Dear colleague,

Under the premises below, the probability $S$ that a slow D atom sticks to an SiO$_2$ surface tends to $4kb$, where $k$ is the wavenumber of the normal motion and $b$ is a length independent of $k$. The law needs a potential that falls faster than $1/z^2$. Reading $-b$ as the imaginary part of a scattering length needs more, namely a potential that falls faster than $1/z^3$.

\section*{Premises and conventions}

Take a flat surface at rest, with the vacuum at large positive $z$. I assume that the motion parallel to the surface separates and has no effect on capture. An atom of mass $m$ has normal energy $E=\hbar^2k^2/2m$, with $k>0$ and time dependence $e^{-iEt/\hbar}$. Outside a plane $z=z_0$ it moves in a real potential $V(z)$, and its elastic wave function obeys
\begin{equation}\label{wave}
\psi''+[k^2-U(z)]\psi=0,\qquad U=\frac{2mV}{\hbar^2},
\end{equation}
with $\psi\to e^{-ikz}+re^{ikz}$ at large $z$. Primes denote derivatives with respect to $z$. Inelastic processes are confined to $z<z_0$, and an atom that leaves the elastic channel counts as stuck, so $S=1-|r|^2$.

The inner region selects one solution $u(z)$ of Eq.~(\ref{wave}), up to a constant factor. Its current towards the surface, in units of $\hbar/m$, is
\begin{equation}
j=-\mathrm{Im}\,(u^*u'),
\end{equation}
which is independent of $z$ because $U$ is real. I assume that capture is possible at zero energy, so that $j>0$ at $k=0$. I also assume that the inner region has no threshold of its own there: at fixed $z$, both $u$ and $u'$ change by terms of order $k^2$ as $k$ leaves zero.

As a model of your surface I take
\begin{equation}\label{model}
V(z)=-\frac{C_3}{z^3(1+z/\ell)},
\end{equation}
which passes from $-C_3/z^3$ at $z\ll\ell$ to $-C_4/z^4$ at $z\gg\ell$, with $C_4=C_3\ell$. For this model and for pure power laws I let $z_0\to0$. If $V$ diverges faster than $1/z^2$, the local wavenumber $p=(k^2-U)^{1/2}$ satisfies $(1/p)'\to0$ as $z\to0$, so the WKB approximation separates inward from outward waves there. By \emph{complete capture} I mean that $u$ contains no outward wave at small $z$.

\section*{What dimensions decide}

For a pure tail $V=-C_n/z^n$ with $C_n>0$ and $n>2$, the wave equation contains one length besides $1/k$:
\begin{equation}
U=-\frac{\beta_n^{\,n-2}}{z^n},\qquad
\beta_n=\left(\frac{2mC_n}{\hbar^2}\right)^{1/(n-2)}.
\end{equation}
Measuring $z$ in units of $\beta_n$ leaves $k\beta_n$ as the sole parameter. Under complete capture $S$ is therefore a function of $k\beta_n$, and $b$ must be $\beta_n$ times a number that depends on $n$.

The model (\ref{model}) has two such lengths, and hence a dimensionless ratio:
\begin{equation}
\beta_3=\frac{2mC_3}{\hbar^2},\qquad \beta_4=\sqrt{\beta_3\ell},\qquad
\rho=\frac{\beta_3}{\beta_4}=\frac{\beta_4}{\ell}.
\end{equation}
Incomplete capture adds a probability $P$ and a phase $\chi$, defined below. The parameters to be followed to their limits are thus $k\beta_4$, $\rho$, $P$ and $\chi$.

At $n=2$ the combination $2mC_2/\hbar^2$ is a pure number and supplies no length. Suppose that $\mu^2=2mC_2/\hbar^2-1/4$ is positive, and take $\mu>0$. The inward wave at small $z$ is $z^{1/2-i\mu}$, and it continues into $\sqrt z\,J_{-i\mu}(kz)$, which at large $z$ is proportional to $\cos(kz+i\pi\mu/2-\pi/4)$. The ratio of the two exponentials in this cosine gives $|r|=e^{-\pi\mu}$. Then $S=1-e^{-2\pi\mu}$ at every energy, so the threshold law cannot be extended to $n=2$.

\section*{The threshold law}

Let $|U|$ be bounded at large $z$ by a multiple of $z^{-n}$ with $n>2$. Write the solution that tends to $e^{ikz}$ as $f=e^{ikz}h(z)$. Equation~(\ref{wave}) becomes $h''+2ikh'=Uh$, or
\begin{equation}\label{volterra}
h(z)=1+\int_z^\infty\frac{e^{2ik(y-z)}-1}{2ik}\,U(y)h(y)\,dy .
\end{equation}
The modulus of the kernel multiplying $Uh$ is at most $y-z$, and $\int^\infty y|U|\,dy$ converges. Iteration of Eq.~(\ref{volterra}) therefore converges uniformly in $k$. As $k\to0$, $f$ and $f'$ tend to a real zero-energy solution $f_0$ and its derivative, with $f_0\to1$ and $zf_0'\to0$ at infinity.

The scattering solution is $\psi=f^*+rf=cu$ for some constant $c$. Define the Wronskian $W[u,f]=uf'-u'f$, which is independent of $z$. Since $W[f^*,f]=2ik$, taking the Wronskian of $\psi$ with $f$ gives $c=2ik/W[u,f]$. The inward current of $\psi$ equals $k(1-|r|^2)$ at infinity and also equals $|c|^2j$. Hence, at any $k$,
\begin{equation}\label{master}
S=\frac{4kj}{|W[u,f]|^2}.
\end{equation}

At $k=0$ the Wronskian cannot vanish: if it did, $u$ would be a multiple of the real function $f_0$ and would carry no current. Evaluated at infinity, it equals $-u'(\infty)$. We arrive at
\begin{equation}\label{law}
S\to4kb=\frac{4b\sqrt{2mE}}{\hbar},\qquad
b=\left.\frac{j}{|u'(\infty)|^2}\right|_{k=0}>0 .
\end{equation}
The square root has a direct reading in these steps. The density near the surface scales as $|c|^2\propto k^2$, and so does the captured current, while the incident current scales as $k$.

\section*{The scattering length and the first correction}

Far from the surface the zero-energy solution grows as $z$, so a tail $z^{-n}$ gives $u''\propto z^{1-n}$. Two integrations add a term proportional to $z^{3-n}$, or to $\ln z$ at $n=3$. For $n>3$ this term dies away, and we can normalise
\begin{equation}
u\to z-A,\qquad A=a-ib .
\end{equation}
This form has $u'(\infty)=1$ and $j=b$, so the $b$ of the complex scattering length $A$ is the $b$ of Eq.~(\ref{law}). For $2<n\le3$ the added term grows without bound and $a$ does not exist, although Eq.~(\ref{law}) still holds.

For the first correction, take a tail that ends as $z^{-4}$, as the model does. With $s=y-z$, the kernel in Eq.~(\ref{volterra}) is $s+iks^2$ plus a remainder bounded both by $2k^2s^3/3$ and by $2ks^2$. Use the first bound for $s<1/k$ and the second beyond. Integrated against $y^{-4}$, the remainder is then of order $k^2\ln k$, and
\begin{equation}
f=f_0+ikg_0+O(k^2\ln k),
\end{equation}
where $g_0$ is the zero-energy solution for which $g_0-z\to0$. At infinity we read off $W[u,f_0]=-1$ and $W[u,g_0]=-A$. Equation~(\ref{master}) now has the denominator $|1+ikA|^2+O(k^2\ln k)$, and $1+ikA=1+kb+ika$, so
\begin{equation}\label{second}
S=4kb\left[1-2kb+O(k^2\ln k)\right].
\end{equation}
This is an expansion at fixed potential and fixed inner region, and I use it where $kb$, $k|a|$, $k\beta_4$ and $k\ell$ are all small.

The real part $a$ drops out of the first correction. Moreover, the terms in $k^2$ cancel in $S+S^2/2$, so that
\begin{equation}
-\ln|r|^2=4kb+O(k^3\ln k).
\end{equation}
If you plot the logarithm of the elastic reflectivity against $k$, the initial slope is $-4b$ and there is no quadratic term.

I define the crossover energy $E_*$ as the energy at which the leading term $4kb$ would reach unity:
\begin{equation}\label{cross}
E_*=\frac{\hbar^2}{32mb^2},\qquad
S\simeq\sqrt{\frac{E}{E_*}}\left(1-\frac12\sqrt{\frac{E}{E_*}}\right).
\end{equation}
The first correction is one tenth of the leading term at $E=E_*/25$.

\section*{The length $b$ for a pure power}

Let $H_\nu=J_\nu+iY_\nu$ be the Hankel function of the first kind, and put $\nu=1/(n-2)$. At zero energy the substitution $u=\sqrt z\,Z(x)$ with $x=2\nu(\beta_n/z)^{1/2\nu}$ turns Eq.~(\ref{wave}) into Bessel's equation of order $\nu$. The phase of an inward wave increases as $z$ decreases, so complete capture selects $Z=H_\nu(x)$.

The Wronskian of $J_\nu$ and $Y_\nu$ with respect to $x$ is $2/\pi x$, which gives $j=1/\pi\nu$. At large $z$ the argument is small and $H_\nu\simeq-i\Gamma(\nu)(2/x)^\nu/\pi$, so $|u'(\infty)|^2=\Gamma(\nu)^2\nu^{-2\nu}/\pi^2\beta_n$. Equation~(\ref{law}) yields
\begin{equation}\label{power}
b=\frac{\pi\nu^{2\nu-1}}{\Gamma(\nu)^2}\,\beta_n ,
\end{equation}
which is $\pi\beta_3$ for $n=3$ and $\beta_4$ for $n=4$.

\section*{Small and large $\rho$}

For the model (\ref{model}), put $w=1+\ell/z$ and $u=z\,\Phi(w)$. At zero energy,
\begin{equation}
\frac{d^2\Phi}{dw^2}+\frac{\rho^2}{w}\,\Phi=0 ,
\end{equation}
and complete capture selects
\begin{equation}
u_c=z\sqrt w\,H_1(2\rho\sqrt w).
\end{equation}
Its current is $j=\ell/\pi$. The derivative of $\sqrt w\,H_1(2\rho\sqrt w)$ with respect to $w$ is $\rho H_0(2\rho\sqrt w)$, so expansion about $w=1$ gives $u_c\to zH_1(2\rho)+\beta_4H_0(2\rho)$. With a subscript $c$ for complete capture,
\begin{equation}\label{bc}
a_c-ib_c=-\beta_4\frac{H_0(2\rho)}{H_1(2\rho)},\qquad
b_c=\frac{\ell}{\pi\,|H_1(2\rho)|^2}.
\end{equation}

At fixed $\ell$, the mass and the strength of the potential enter through $\rho^2\propto mC_3$. The recurrence $dH_1/dx=H_0-H_1/x$ then ties the scaling exponent of $b_c$ to the real part of the scattering length:
\begin{equation}\label{sigma}
\sigma\equiv\frac{\partial\ln b_c}{\partial\ln(mC_3)}=1+\frac{2a_c}{\ell}.
\end{equation}

For small $\rho$, with $\gamma$ denoting Euler's constant, the Bessel series give
\begin{equation}
Y_1(2\rho)\simeq-\frac{1}{\pi\rho}\left[1-2\rho^2\left(\ln\rho+\gamma-\tfrac12\right)\right],
\end{equation}
while $J_1^2\simeq\rho^2$ enters $|H_1|^2$ at relative order $\rho^4$. Equations~(\ref{bc}) and (\ref{sigma}) become
\begin{equation}\label{small}
b_c\simeq\pi\beta_3\left[1+4\rho^2\left(\ln\rho+\gamma-\tfrac12\right)\right],\qquad
a_c\simeq2\beta_3(\ln\rho+\gamma).
\end{equation}
As $\ell\to\infty$ at fixed $C_3$, the length $b_c$ reaches the pure $z^{-3}$ value while $a_c$ diverges logarithmically. This divergence is the loss of the scattering length at $n=3$ found above.

For large $\rho$, Hankel's asymptotic series gives $|H_1(x)|^2\simeq(2/\pi x)(1+3/8x^2)$, and therefore
\begin{equation}\label{large}
b_c\simeq\beta_4\left(1-\frac{3}{32\rho^2}\right),\qquad
a_c\simeq-\frac{\ell}{4}\left(1-\frac{3}{16\rho^2}\right).
\end{equation}
The two leading terms $\pi\beta_3$ and $\beta_4$ cross at $\rho=1/\pi$. Well below this value a measurement of $b_c$ determines $C_3$; well above it, the measurement determines $C_4$.

The length $b_c$ passes smoothly from $\pi\beta_3$ to $\beta_4$ and stays below both, as the plot of $b_c/\beta_4$ from Eq.~(\ref{bc}) against $\rho$ shows. At $\rho=1/\pi$, where the two limits cross, it is only 0.65 times their common value. The second vertical line, at $\rho=0.801$, marks the model for D on SiO$_2$ that I evaluate below.

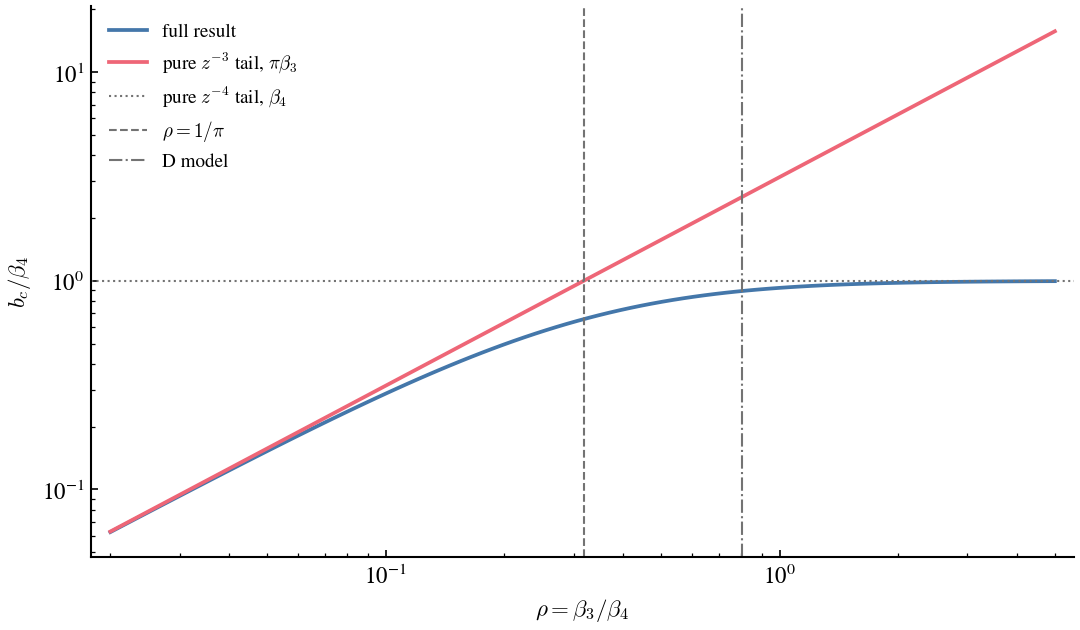

The exponent $\sigma$ tends to 1 at small $\rho$ and to $1/2$ at large $\rho$. At fixed normal energy $k\propto\sqrt m$, so the threshold sticking probability has the local mass exponent $\sigma+1/2$. In the two limits,
\begin{equation}
\begin{array}{lll}
\rho\ll1:&S\propto m^{3/2}C_3E^{1/2},&E_*\propto m^{-3}C_3^{-2},\\[3pt]
\rho\gg1:&S\propto m\,C_4^{1/2}E^{1/2},&E_*\propto m^{-2}C_4^{-1}.
\end{array}
\end{equation}
In both, a heavier atom or a stronger attraction raises $S$ and moves the crossover to lower energy.

\section*{Weak and strong capture}

Now let an atom that reaches the inner region be captured with probability $P=1-\eta^2$ and otherwise be returned elastically, with $0\le\eta<1$. The zero-energy solution is $u=u_c+\eta e^{i\varphi}u_c^*$, where $\varphi$ is the phase of the return. The cross terms cancel in the current, leaving $j=P\ell/\pi$. The slope at infinity is $H_1+\eta e^{i\varphi}H_1^*$, with argument $2\rho$. Setting $\chi=\varphi-2\arg H_1(2\rho)$, we obtain
\begin{equation}\label{partial}
\frac{b}{b_c}=\frac{P}{1+\eta^2+2\eta\cos\chi}
=\frac{P}{(1-\eta)^2+4\eta\cos^2(\chi/2)} .
\end{equation}
The inner region thus changes the coefficient of the threshold law and leaves its exponent alone. As $\chi$ varies, $b/b_c$ ranges from $(1-\eta)/(1+\eta)$ at $\chi=0$ to the reciprocal of this at $\chi=\pi$.

For nearly complete capture, $b/b_c\simeq1-2\eta\cos\chi$. The correction is of order $\sqrt{1-P}$, because the returning amplitude interferes with the inward one.

For weak capture, $\eta\simeq1-P/2$, and at fixed phase
\begin{equation}
\frac{b}{b_c}\simeq\frac{P\,(1+P/2)}{4\cos^2(\chi/2)}\quad(\chi\ne\pi),\qquad
\frac{b}{b_c}\simeq\frac4P\left(1-\frac P2\right)\quad(\chi=\pi).
\end{equation}
At $\chi=\pi$ the slope $u'(\infty)$ vanishes as $P\to0$, which is the condition for a bound state at zero energy. The two terms in the last denominator of Eq.~(\ref{partial}) are equal at $|\chi-\pi|\simeq P/2$, and this marks the crossover between the two forms. At the resonance, weakening the capture increases $b$, but it also lowers $E_*$ in proportion to $P^2$.

The integral of $(1+\eta^2+2\eta\cos\chi)^{-1}$ over one period is $2\pi/P$. If your surface consists of independent patches with $\chi$ distributed uniformly, the mean of $b$ is therefore $b_c$ for every $P>0$. For such a surface the limiting slope of $S$ against $k$ carries no information about $P$.

\section*{Large wavenumber}

Return to complete capture and a pure power, with $k\beta_n\gg1$. The local wavenumber has no zero on the real axis. It vanishes at the complex point $z_t=z_ke^{i\pi/n}$, where $z_k=\beta_n(k\beta_n)^{-2/n}$ is the distance at which $|V|=E$. For an analytic potential and a large action, the semiclassical formula for reflection above a barrier gives, to leading order in the exponent,
\begin{equation}
\ln(1-S)\simeq-4\,\mathrm{Im}\int_{z_k}^{z_t}p\,dz .
\end{equation}
On the arc $z=z_ke^{i\theta}$ we have $p=k\sqrt{2\cos(n\theta/2)}\,e^{-in\theta/4}$. Since $kz_k=(k\beta_n)^{1-2/n}$, it follows that
\begin{equation}\label{high}
\ln(1-S)\simeq-2B_n(k\beta_n)^{1-2/n},
\end{equation}
where the remaining integral is of beta-function type:
\begin{equation}
B_n=2\int_0^{\pi/n}\sqrt{2\cos\frac{n\theta}{2}}\,\cos\left(\theta-\frac{n\theta}{4}\right)d\theta
=\frac{\pi^{3/2}}{\Gamma(1/n)\,\Gamma(3/2-1/n)} .
\end{equation}
The values are $B_3=2.241$ and $B_4=1.694$. Thus $S$ approaches unity, with a deficit whose logarithm scales as $-E^{1/6}$ for $n=3$ and as $-E^{1/4}$ for $n=4$.

In the model, the relevant power is the one that holds at $z_k$. The two pure-power distances both equal $\ell$ at the energy $E_\ell=C_3/\ell^3$, where $k\beta_3=\rho^3$ and $k\beta_4=\rho^2$. The $n=3$ form of Eq.~(\ref{high}) requires $E$ to be large compared with both $E_\ell$ and $E_3=\hbar^2/2m\beta_3^2$. The $n=4$ form requires $1\ll k\beta_4\ll\rho^2$, a window that opens when $\rho$ is large.

\section*{A thermal gas}

For a classical Maxwell gas of number density $n_g$ and temperature $T$, the flux onto the surface is $n_g(k_BT/2\pi m)^{1/2}$. The normal energies within this flux have the distribution $e^{-E/k_BT}/k_BT$. With $k_T=\sqrt{2mk_BT}/\hbar$, the means of $k$ and $k^2$ are $\sqrt\pi\,k_T/2$ and $k_T^2$. If $k_T$ meets the conditions placed on $k$ in Eq.~(\ref{second}), then
\begin{equation}\label{thermal}
\langle S\rangle\simeq2\sqrt\pi\,k_Tb\left(1-\frac{4}{\sqrt\pi}\,k_Tb\right).
\end{equation}
To leading order the number captured per unit area and time is $2n_gk_BTb/\hbar$. This rate is linear in $T$ and depends on the mass through $b$ alone.

\section*{Numbers for D on a model of SiO$_2$}

Take $m=2.014$ amu and assume the round model parameters $C_3=0.2$ meV\,nm$^3$ and $\ell=30$ nm, with complete capture. The numbers that follow belong to this model and are not measured properties of SiO$_2$.

The lengths are $\beta_3=19.3$ nm and $\beta_4=24.0$ nm, so $\rho=0.801$. Equation~(\ref{bc}) gives
\begin{equation}
a_c=-6.11\ \mathrm{nm},\qquad b_c=21.5\ \mathrm{nm},\qquad \sigma=0.593.
\end{equation}
The model lies on the $z^{-4}$ side of the crossover $\rho=1/\pi$. The two-term form (\ref{large}) gives $b_c\simeq20.5$ nm, within a tenth of the full value, whereas the pure $z^{-3}$ tail would give $60.5$ nm.

The crossover of Eq.~(\ref{cross}) lies at $E_*/k_B=16.3$ $\mu$K, which corresponds to a normal speed of $0.367$ m/s. A beam with a total speed of $10$ m/s has this normal speed at a grazing angle of $2.10$ degrees from the surface plane. Below the crossover, Eq.~(\ref{second}) gives:

\begin{center}
\begin{tabular}{cccc}
$E/k_B$ ($\mu$K) & $k\ell$ & $4kb_c$ & $4kb_c(1-2kb_c)$\\
\hline
$0.01$ & $0.00864$ & $0.0248$ & $0.0245$\\
$0.1$ & $0.0273$ & $0.0783$ & $0.0752$\\
$1$ & $0.0864$ & $0.248$ & $0.217$
\end{tabular}
\end{center}

In each row $k\ell$ is the largest of the four expansion parameters and is below one tenth. For a gas at $T=0.1$ $\mu$K, Eq.~(\ref{thermal}) gives $\langle S\rangle=0.0663$, and the leading capture rate per unit area, divided by $n_g$, is $0.562$ mm/s.

At the other end, $E_\ell/k_B=86.0$ $\mu$K and $E_3/k_B=324$ $\mu$K. Because $\rho<1$, the model has no window for the $n=4$ form of Eq.~(\ref{high}). At $E/k_B=0.1$ K, far above both energies, $z_k=2.85$ nm and the leading term of $\ln(1-S)$ is $-11.6$.

An H atom of mass $1.008$ amu in the same potential has $b_c=14.0$ nm. At equal normal energy in the threshold regime, and with complete capture for both isotopes, D therefore sticks $2.17$ times as often as H.

Finally, with an assumed capture probability $P=0.5$ in place of complete capture, Eq.~(\ref{partial}) puts $b$ for D between $3.69$ nm and $125$ nm, according to the phase $\chi$. Across this whole range the limiting law remains $S=4kb$, so the slope you measure fixes $b$, and quartering the normal energy halves the sticking probability.

With best wishes.